# Steady F/C ratio of an ion-defluorinated fluorocarbon film

## Premises and notation

A laterally uniform fluorocarbon film of thickness $d$ covers a substrate in a plasma. It holds $N$ carbon atoms and $M$ fluorine atoms per area, and its F/C ratio is $x=M/N$. The carbon number density $n_C$ is taken as constant, so $N=n_Cd$. Fluxes count particles per area and time.

- **A1, feed.** Carbon enters the film at the flux $G_c>0$, counted after sticking, and brings $x_0$ fluorine atoms per carbon. The ratio $x_0$ belongs to this incorporated flux and is a parameter separate from the F/C ratio of the feed gas.
- **A2, defluorination.** Ions arrive at random, independent positions with the flux $G_i$. They remove fluorine with a cross-section $q$ per fluorine atom, the same at every depth and composition. This channel takes no carbon, and the freed fluorine is not recaptured.
- **A3, mixing.** The ratio $x$ is the same at every depth.
- **A4, removal.** Carbon leaves at the flux $R$, which counts sputtering and reaction with the substrate together. It takes fluorine along at the film composition, $x$ atoms per carbon.
- **A5, closure.** The film has no other source or sink of carbon or fluorine. Hydrogen is not counted in $x$; any effect of it is contained in the values of the parameters.

The parameters $G_c$, $G_i$, $x_0$ and $q$ are positive and constant in time. Problems 1 to 6 use A1 to A5. Problems 7 and 8 replace A3 and A4.

## Problem 1. From cross-section to loss rate

(a) With carbon removal switched off, find the probability that a given fluorine atom is still in the film after a time $t$. (b) Find the fluorine flux that the ions strip from the film.

**Solution.** (a) Place the atom in an area $A>q$. In the time $t$ this area receives $G_iAt$ ions. Each removes the atom with probability $q/A$. The impacts are independent, so the survival probabilities multiply. For a large area,

$$S(t)=\lim_{A\to\infty}\left(1-\frac qA\right)^{G_iAt}=e^{-kt},\qquad k=qG_i. \tag{1}$$

Since $-\dot S/S=k$, each fluorine atom present is lost at the constant rate $k$.

(b) There are $M=xN$ such atoms per area. The stripped flux is

$$\Phi_s=kM=qG_iNx. \tag{2}$$

One ion therefore strips $qNx$ fluorine atoms on average. The loss is of first order in the fluorine content and vanishes with it.

## Problem 2. The two balances

Write the balances for $N$ and $M$. Derive an equation for $x$ that holds whether the film grows, thins or keeps its thickness.

**Solution.** Carbon has one source (A1) and one sink (A4):

$$\dot N=G_c-R. \tag{3}$$

Fluorine has one source (A1) and two sinks (A4 and A2):

$$\dot M=x_0G_c-xR-qG_iNx. \tag{4}$$

Differentiate $M=xN$ to get $N\dot x=\dot M-x\dot N$. Insert (3) and (4):

$$N\dot x=x_0G_c-xR-qG_iNx-xG_c+xR.$$

The two terms in $R$ cancel. For $N>0$,

$$\dot x=\frac{G_c}{N}\,(x_0-x)-kx. \tag{5}$$

The first term pulls the film toward the feed composition, and the second pulls it toward pure carbon. Removal at the film composition takes both elements in the proportion already present, so it acts on $x$ through the value of $N$ and has no term of its own.

## Problem 3. The steady ratio

(a) Find the steady ratio $x_s$. (b) Split the incoming fluorine between the two exits. (c) Find the limits for thin and thick films at fixed fluxes. (d) Solve for $q$ when $x_s$ is known, and find how an error in $x_s$ passes to $q$.

**Solution.** (a) Steady means $\dot N=\dot M=0$. Equation (3) gives $R=G_c$. Equation (4) then reads

$$x_0G_c=x_sG_c+qG_iNx_s,$$

and so

$$\boxed{x_s=\frac{x_0}{1+qG_iN/G_c}} \tag{6}$$

Define the turnover time $\tau$ and the defluorination number $D$:

$$\tau=\frac{N}{G_c},\qquad D=k\tau=\frac{qG_iN}{G_c},\qquad x_s=\frac{x_0}{1+D}. \tag{7}$$

In the time $\tau$ the feed supplies one film's worth of carbon. The number $D$ is the cross-section times the ion fluence $G_i\tau$ received in that time, and has no dimension. Since $D>0$, the steady ratio lies between $0$ and $x_0$.

(b) Divide each exit flux by the feed $x_0G_c$:

$$\frac{x_sR}{x_0G_c}=\frac1{1+D},\qquad \frac{\Phi_s}{x_0G_c}=\frac D{1+D}. \tag{8}$$

The fractions add to 1. Their quotient is $D$, the number of fluorine atoms stripped for each one that leaves with carbon.

(c) With $N=n_Cd$,

$$x_s=\frac{x_0}{1+d/d_{1/2}},\qquad d_{1/2}=\frac{G_c}{qG_in_C}. \tag{9}$$

A film of thickness $d_{1/2}$ has half the F/C ratio of its feed. For $d\ll d_{1/2}$, expansion gives $x_s=x_0[1-D+O(D^2)]$. For $d\gg d_{1/2}$, the ratio falls as $x_0/D$ and the fluorine content $M=x_sN$ tends to $x_0G_c/k$. In that limit stripping balances the whole fluorine feed, and added thickness adds carbon at a fixed fluorine content.

(d) Invert (6):

$$q=\frac{G_c}{G_iN}\left(\frac{x_0}{x_s}-1\right). \tag{10}$$

From (7), $\partial\ln x_s/\partial\ln D=-D/(1+D)$. With the other quantities fixed, a small error $\delta x_s$ gives, to first order,

$$\frac{\delta q}{q}=-\frac{1+D}{D}\,\frac{\delta x_s}{x_s}. \tag{11}$$

The factor $(1+D)/D$ exceeds 1 and diverges as $D\to0$, where the film composition approaches that of the feed.

## Problem 4. Approach to the steady ratio

Hold $N$ constant, so that $R=G_c$ at all times. Find $x(t)$. For a film that starts at $x_0$, find the time after which $x$ exceeds $x_s$ by less than a fraction $\epsilon<D$.

**Solution.** With (7), equation (5) becomes

$$\dot x=\frac{x_0}{\tau}-\frac{1+D}{\tau}\,x=-\frac{1+D}{\tau}\,(x-x_s).$$

This is linear with constant coefficients, and its solution is

$$x(t)=x_s+[x(0)-x_s]\,e^{-t/\tau_x},\qquad \tau_x=\frac{\tau}{1+D}. \tag{12}$$

Every initial composition relaxes to $x_s$. The rates of turnover and stripping add, $1/\tau_x=1/\tau+k$, so $\tau_x$ is shorter than both $\tau$ and $1/k$.

For $x(0)=x_0$ the initial relative excess is $(x_0-x_s)/x_s=D$. It has decayed to $\epsilon$ at

$$t_\epsilon=\tau_x\ln\frac D\epsilon. \tag{13}$$

## Problem 5. What fixes the thickness

Equation (6) takes $N$ as given. Now assume a removal law $R=G_iY(N)$, where $Y$ is the number of carbon atoms removed per ion. (a) Find the steady state and test its stability. (b) For $Y\propto N^m$ with $m>0$, find how $N$ and $x_s$ respond to the ion flux at fixed $G_c$, $x_0$ and $q$.

**Solution.** (a) By (3), the steady $N$ solves $Y(N)=G_c/G_i$. Insert this in (7):

$$D=\frac{qN}{Y(N)}. \tag{14}$$

The fluxes now enter $x_s$ through the steady $N$, which depends on their ratio. Scaling both fluxes by the same factor leaves $N$ and $x_s$ unchanged.

Linearise (3) and (5) about the steady state. Use $G_c(x_0-x_s)/N=kx_s$ in the derivative of (5) with respect to $N$:

$$\frac{d}{dt}\begin{pmatrix}\delta N\\ \delta x\end{pmatrix}=\begin{pmatrix}-G_iY'(N)&0\\ -kx_s/N&-1/\tau_x\end{pmatrix}\begin{pmatrix}\delta N\\ \delta x\end{pmatrix}.$$

The matrix is triangular, so its eigenvalues are $-G_iY'(N)$ and $-1/\tau_x$. The steady state is stable if $Y'(N)>0$ and unstable if $Y'(N)<0$. With a constant feed, a film that has become too thick returns if it then loses carbon faster.

(b) The power law has $Y'=mY/N>0$, so its steady state is stable. Multiply $G_i$ by a factor $f$. The steady yield must change by $1/f$, which gives

$$N\to f^{-1/m}N,\qquad D\to f^{\,1-1/m}D. \tag{15}$$

For $f>1$ the film thins, and there are three cases:

- For $m>1$, $D$ rises and the film becomes poorer in fluorine.
- For $m=1$, the thinning cancels the higher stripping rate and $x_s$ is unchanged.
- For $m<1$, $D$ falls and the film becomes richer in fluorine.

The rule $D\propto G_i$, read from (7) at fixed $N$, is the limit $m\to\infty$. To predict the response to the ion flux, (6) must be combined with the new thickness or with a removal law.

## Problem 6. The same ratio from the ages of the atoms

Assign each fluorine atom to the carbon atom with which it arrived. Let removal pick carbon atoms at random, whatever their age or fluorine load, which satisfies A4. Find the distribution of carbon ages in the steady film and recover (6).

**Solution.** Each carbon atom is removed at the rate $R/N=1/\tau$. Of those that arrived a time $a$ ago, the fraction $e^{-a/\tau}$ remains. The number per area with ages between $a$ and $a+da$ is $G_ce^{-a/\tau}da$. Division by $N=G_c\tau$ gives the normalised distribution

$$p(a)=\frac1\tau\,e^{-a/\tau},$$

whose mean is $\tau$. By (1), a carbon atom of age $a$ still carries $x_0e^{-ka}$ fluorine atoms on average. Average over the ages:

$$x_s=\int_0^\infty x_0e^{-ka}\,\frac{e^{-a/\tau}}{\tau}\,da=\frac{x_0}{1+k\tau}.$$

This is (6). The factor $1/(1+D)$ is thus the probability that a fluorine atom escapes stripping until its carbon is removed.

## Problem 7. Removal at another composition

Drop A3 and A4 but keep the film steady. Let $\bar x=M/N$ be its mean ratio and $x_{\rm out}$ the ratio of the material removed with carbon. (a) Find $\bar x$ if $x_{\rm out}=s\bar x$. (b) Treat an unmixed film, in which carbon enters at the top, moves down in order of arrival and is consumed at the substrate. (c) Compare with (6).

**Solution.** (a) The rate $k$ is the same at every depth, so the stripped flux is $kN\bar x$ for any profile. The steady fluorine balance, divided by $G_c$, is

$$x_0=x_{\rm out}+D\bar x. \tag{16}$$

Hence

$$\bar x=\frac{x_0}{s+D}. \tag{17}$$

This equals (6) if and only if $s=1$. Removal of fluorine-rich material, $s>1$, lowers the mean ratio, and removal of fluorine-poor material raises it.

(b) Measure the depth $z$ from the top of the film. Carbon drifts away from the top at the speed $u=G_c/n_C=d/\tau$, so its age at depth $z$ is $\tau z/d$. By (1),

$$x(z)=x_0e^{-Dz/d}.$$

The value at $z=d$ and the average over the thickness are

$$x_{\rm out}=x_0e^{-D},\qquad \bar x=x_0\,\frac{1-e^{-D}}{D}. \tag{18}$$

These satisfy (16), and correspond to $s=D/(e^D-1)$ in (17).

(c) For $D>0$ we have $e^D>1+D$, so $x_{\rm out}<x_s$. Both films obey (16) with the same $x_0$ and $D$, so the lower exit ratio requires the higher mean:

$$e^{-D}<\frac1{1+D}<\frac{1-e^{-D}}{D}. \tag{19}$$

At equal $D$, the unmixed film holds more fluorine than the mixed one and carries less of it out with the carbon.

## Problem 8. The mean ratio at finite mixing

Add to the drifting film of Problem 7 a diffusive mixing with constant coefficient $K$. Carbon leaves at $z=d$ with the local composition. Find the mean ratio to first order in the Péclet number $\mathrm{Pe}=ud/K=d^2/(K\tau)$.

**Solution.** The downward fluorine flux and its steady balance are

$$J=n_C\left(ux-K\frac{dx}{dz}\right),\qquad \frac{dJ}{dz}=-kn_Cx.$$

At the top $J=x_0G_c$. At the bottom $J=x(d)\,G_c$, so the gradient vanishes there. Put $y=x/x_0$ and $\xi=z/d$, with primes for $d/d\xi$:

$$y''=\mathrm{Pe}\,(y'+Dy),\qquad y(0)-\frac{y'(0)}{\mathrm{Pe}}=1,\qquad y'(1)=0.$$

Expand $y=y_0+\mathrm{Pe}\,y_1+\dots$ at fixed $D$. At order zero, $y_0''=0$ and $y_0'(1)=0$, so $y_0$ is constant. At first order, $y_1''=Dy_0$ and $y_1'(1)=0$, so

$$y_1=c+\tfrac12Dy_0(1-\xi)^2$$

with a constant $c$. The condition at the top gives, at order zero, $y_0-y_1'(0)=y_0(1+D)=1$. Strong mixing therefore reproduces (6).

To fix $c$, use (16) in the form $y(1)+D\bar y=1$. Its first-order part is

$$c+D\left(c+\tfrac16Dy_0\right)=0,\qquad c=-\frac{D^2y_0}{6(1+D)}.$$

The mean of $y_1$ is $c+Dy_0/6=Dy_0/[6(1+D)]$, and so

$$\bar x=x_s\left[1+\frac{\mathrm{Pe}\,D}{6(1+D)}+O(\mathrm{Pe}^2)\right]. \tag{20}$$

The first-order shift stays below a fraction $\eta$ of $x_s$ if

$$K>K_\eta=\frac{d^2}{\tau}\,\frac{D}{6\eta(1+D)}. \tag{21}$$

## Problem 9. A film on Si₃N₄ in a CHF₃ plasma

A steady film of thickness 3 nm covers Si₃N₄ in a CHF₃ plasma. Model it by A1 to A5 with the following assumed parameters. All results below belong to this model.

| Quantity | Assumed value |
|---|---|
| Carbon density $n_C$ | 3 × 10²² cm⁻³ |
| Incorporated carbon flux $G_c$ | 10¹⁶ cm⁻² s⁻¹ |
| F/C ratio of that flux $x_0$ | 1.5 |
| Ion flux $G_i$ | 2 × 10¹⁶ cm⁻² s⁻¹ |
| Cross-section $q$ | 4 × 10⁻¹⁷ cm² |

(a) Find the steady F/C ratio. (b) Give the fluorine budget. (c) At constant thickness, how long does a film of feed composition take to come within 1 % of the steady ratio? (d) Find the ratio in an unmixed film, and the mixing coefficient that limits the first-order shift of the mean to 2 %. (e) Suppose $q$ is unknown and a made-up reading gives $x_s=$ 0.6 with a relative uncertainty of 5 %. Find $q$.

**Solution.** (a) The film holds $N=n_Cd=$ 9.00 × 10¹⁵ carbon atoms per cm². The turnover time is $\tau=N/G_c=$ 0.900 s, and the stripping rate is $k=qG_i=$ 0.800 s⁻¹. Their product is $D=$ 0.720. Equation (6) gives

**$x_s=x_0/(1+D)=$ 0.872.**

(b) The feed brings 1.50 × 10¹⁶ fluorine atoms per cm² and second. By (8), the ions strip 6.28 × 10¹⁵ cm⁻² s⁻¹, which is 41.9 % of the feed. The remaining 8.72 × 10¹⁵ cm⁻² s⁻¹ leave with the carbon. On average one ion strips $qNx_s=$ 0.314 fluorine atoms. The steady thickness requires a carbon yield $Y=G_c/G_i=$ 0.500 per ion.

(c) Equation (12) gives $\tau_x=$ 0.523 s. Equation (13) gives $t_\epsilon=$ 2.24 s.

(d) By (18), the unmixed film has a mean ratio of 1.07 and a ratio of 0.730 at the nitride. The mixed value lies between them, as (19) requires. The unmixed mean exceeds it by 22.6 %. Equation (21) gives $K_\eta=$ 34.9 nm²/s, which corresponds to $\mathrm{Pe}=$ 0.287.

The mixed ratio $x_s$ lies between the unmixed mean $\bar x$ and the unmixed exit ratio $x_{\rm out}$ at every thickness, and all three fall from the feed value $x_0=$ 1.5 as the film thickens. The curves show (9) and (18) against $d$ with the tabulated parameters held fixed, so that $D=d/d_{1/2}$ with $d_{1/2}=$ 4.17 nm. In thick films $x_s$ and $\bar x$ both approach $x_0/D$, whereas $x_{\rm out}$ vanishes exponentially.

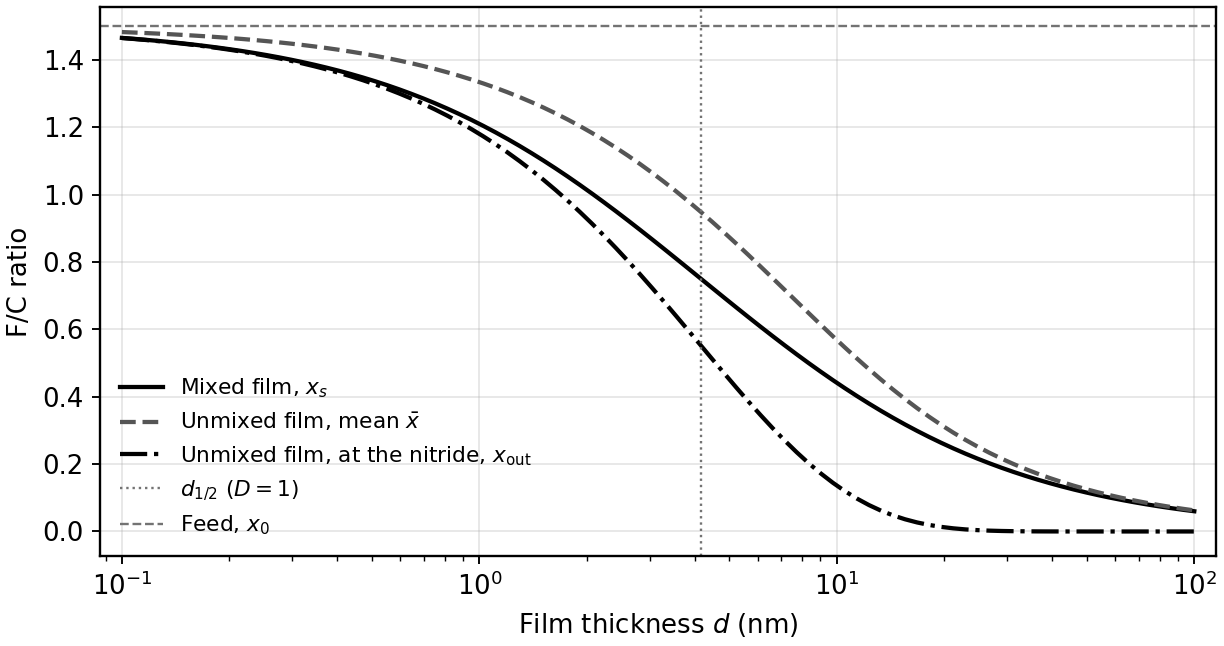

(e) The reading implies $D=x_0/x_s-1=$ 1.50. Equation (10) gives $q=$ 8.33 × 10⁻¹⁷ cm². By (11), the reading contributes a relative uncertainty of 8.3 % to it.

## Problem 10. Consequences for the nitride etch

Keep the film and the assumed parameters of Problem 9, including the tabulated $q$. (a) A second substrate under the same fluxes carries a steady film of assumed thickness 1 nm. Compare the two ratios. (b) Double the ion flux on the nitride. Find the new steady film for the assumed exponents $m=1/2$, $1$ and $2$, and for a thickness held fixed. (c) Bound the etch rate of the nitride. Assume that silicon leaves as SiF₄, that all fluorine reaching the nitride comes through the film, and that the model nitride has a density $\rho=$ 3 g/cm³. The mass of one Si₃N₄ unit is given as $m_u=$ 140 amu.

**Solution.** (a) Equation (9) gives $d_{1/2}=$ 4.17 nm for both substrates. The thinner film has $x_s=$ 1.21, against 0.872 on the nitride. The stripping rate per fluorine atom is the same in both. The thinner film turns over sooner and so keeps more fluorine per carbon.

(b) Let each removal law pass through the steady state of Problem 9, and apply (15) with $f=2$:

| Removal law | $d$ (nm) | $D$ | $x_s$ |
|---|---|---|---|
| $m=1/2$ | 0.750 | 0.360 | 1.10 |
| $m=1$ | 1.50 | 0.720 | 0.872 |
| $m=2$ | 2.12 | 1.02 | 0.743 |
| Thickness held fixed | 3 | 1.44 | 0.615 |

The same increase of ion flux raises the ratio in the first row, leaves it unchanged in the second and lowers it in the last two.

(c) The nitride contains $n_u=\rho/m_u=$ 1.29 × 10²² formula units per cm³. Each has three silicon atoms and so consumes at least 12 fluorine atoms. If a fluorine flux $\Phi$ is available, the etch rate $v$ obeys

$$v\le\frac{\Phi}{12\,n_u}.$$

If the stripped fluorine can reach the nitride, both exits of (8) are available. Then $\Phi=x_0G_c$, and $v$ is at most 0.969 nm/s.

If the stripped fluorine escapes to the gas, the available flux is the part that leaves with the carbon, $\Phi=x_sG_c$. The bound then falls by the factor $1/(1+D)$. For the model film of 3 nm, with its steady F/C ratio of 0.872, the nitride etches at no more than 0.563 nm/s.